# Growing, shrinking or nearly neutral?

A self-consistent-field run with simple mixing adds a fraction $\alpha$ of the residual $R$ (output minus input density) at each step. Close to a fixed point, each error mode is then multiplied per step by

$$\mu = 1+\alpha(\lambda-1),$$

where $\lambda$ is the mode's eigenvalue in the unmixed iteration. The curves below follow this linear rule, with eigenvalues from unrestricted Hartree–Fock (6-31G) for linear H₃⁺ at two neighbour distances. The fixed point is the restricted solution, at both distances a saddle with a lower spin-polarized state. Even errors keep the two spin densities equal; odd errors push them apart.

**Task.** Cover the three labels inside panel (b). One curve counts steps for a shrinking error, one for a strongly growing error, and one for a mode with $\lambda$ close to 1. Assign them using only how each curve falls with $\alpha$, not how high it lies.

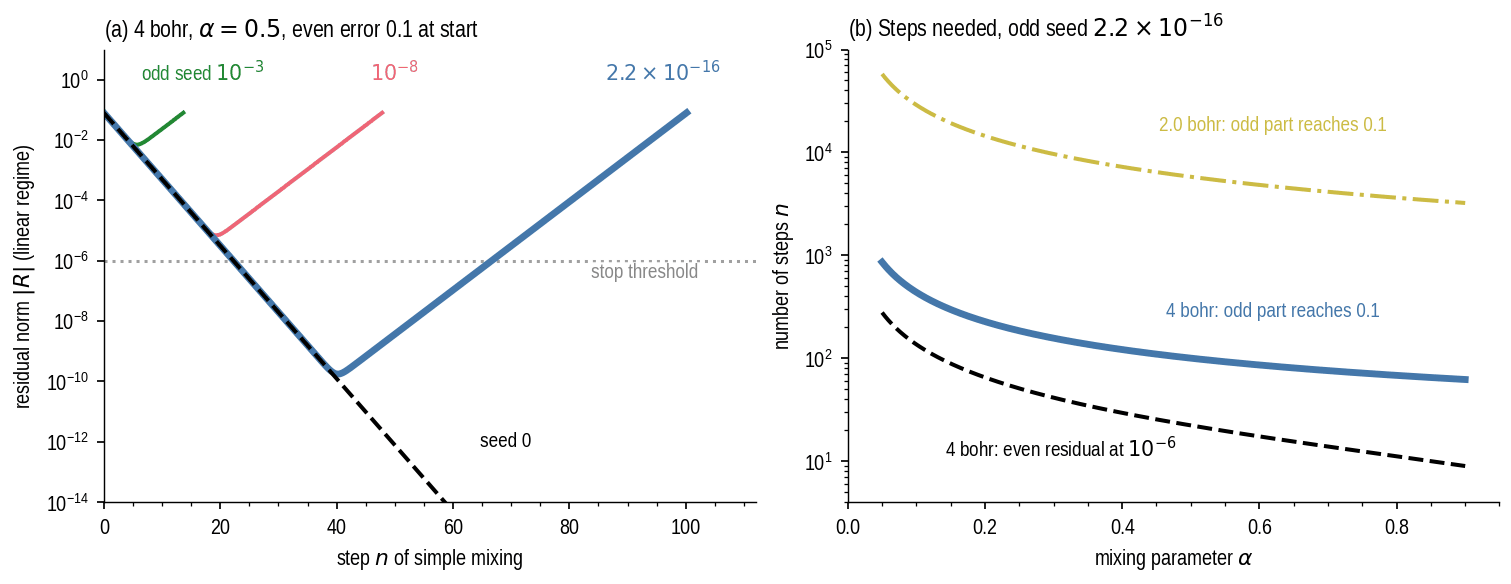

## Line of reasoning

**Remove the height.** Changing an error by a fixed factor takes $n=L/|\ln\mu|$ steps, where $L$ is the logarithm of that factor. Seed and target enter only through $L$, which shifts a curve vertically on the logarithmic axis. Dividing $n$ at the left end of a curve by $n$ at its right end cancels $L$.

**Find the dividing value.** From end to end, $\alpha$ rises from 0.05 to 0.9, a factor of 18. For $\lambda$ near 1, $\ln\mu\approx\alpha(\lambda-1)$, so $n$ must fall by about 18. For a growing mode, the logarithm bends below this straight line, and $n$ falls by less. For a shrinking mode with $\mu$ still positive, $|\ln\mu|$ bends above it, and $n$ falls by more.

**Read the ends.** The solid curve drops from about 860 to 62, a factor of 14: strong growth. The dash-dotted curve drops by about 18: nearly neutral. Read the two ends of the dashed curve and form the same ratio; the side of 18 on which it lands identifies the shrinking error.

The ratio alone can't settle whether the nearly neutral mode grows or shrinks. Uncover its label: the odd part rises from $2.2\times10^{-16}$ to 0.1, so it grows. With $L=33.75$ and about 3200 steps at $\alpha=0.9$, $\ln\mu\approx0.0105$ and $\lambda\approx1.012$.

**Test the solid curve against panel (a).** Follow the rising blue arm from its second crossing of the dotted line to its upper end. Dividing the decades climbed by the steps taken gives nearly 0.15 decade per step, hence $\mu\approx1.4$. At $\alpha=0.5$ this means $\lambda\approx1.8$. The predicted drop in panel (b) is

$$\frac{\ln(1+0.9\times0.8)}{\ln(1+0.05\times0.8)}=\frac{0.542}{0.0392}\approx14,$$

as read from the solid curve.

## What the settings do

**Mixing parameter.** A larger $\alpha$ speeds up both processes at 4 bohr, but it favours the decay. Watch the vertical gap between the solid and dashed curves widen to the right: the odd part needs about 3 times as many steps as the even residual at the left end, and about 7 times as many at the right. Over this range, bolder mixing brings the stopping point forward more than it brings forward the escape from the saddle.

**Seed.** In panel (a), the three rising arms are parallel because they belong to the same mode. A larger seed leaves the growth rate alone and starts the climb from higher up. At $\alpha=0.5$, ten times more seed saves $\ln 10/\ln1.4\approx7$ steps. The blue seed is the effective rounding error of one particular run; another run may have a different one, and exactly zero seed gives the dashed line, which never turns.

**Stop threshold.** Compare the three minima with the dotted line. Only the blue curve dips below it, so that run is declared converged at the saddle while its odd part is still growing unseen. The other two turn upward before they can be stopped. To leave the saddle, then, supply a visible odd displacement: one whose own residual, $(\lambda-1)$ times its size, already exceeds the threshold can't be mistaken for convergence.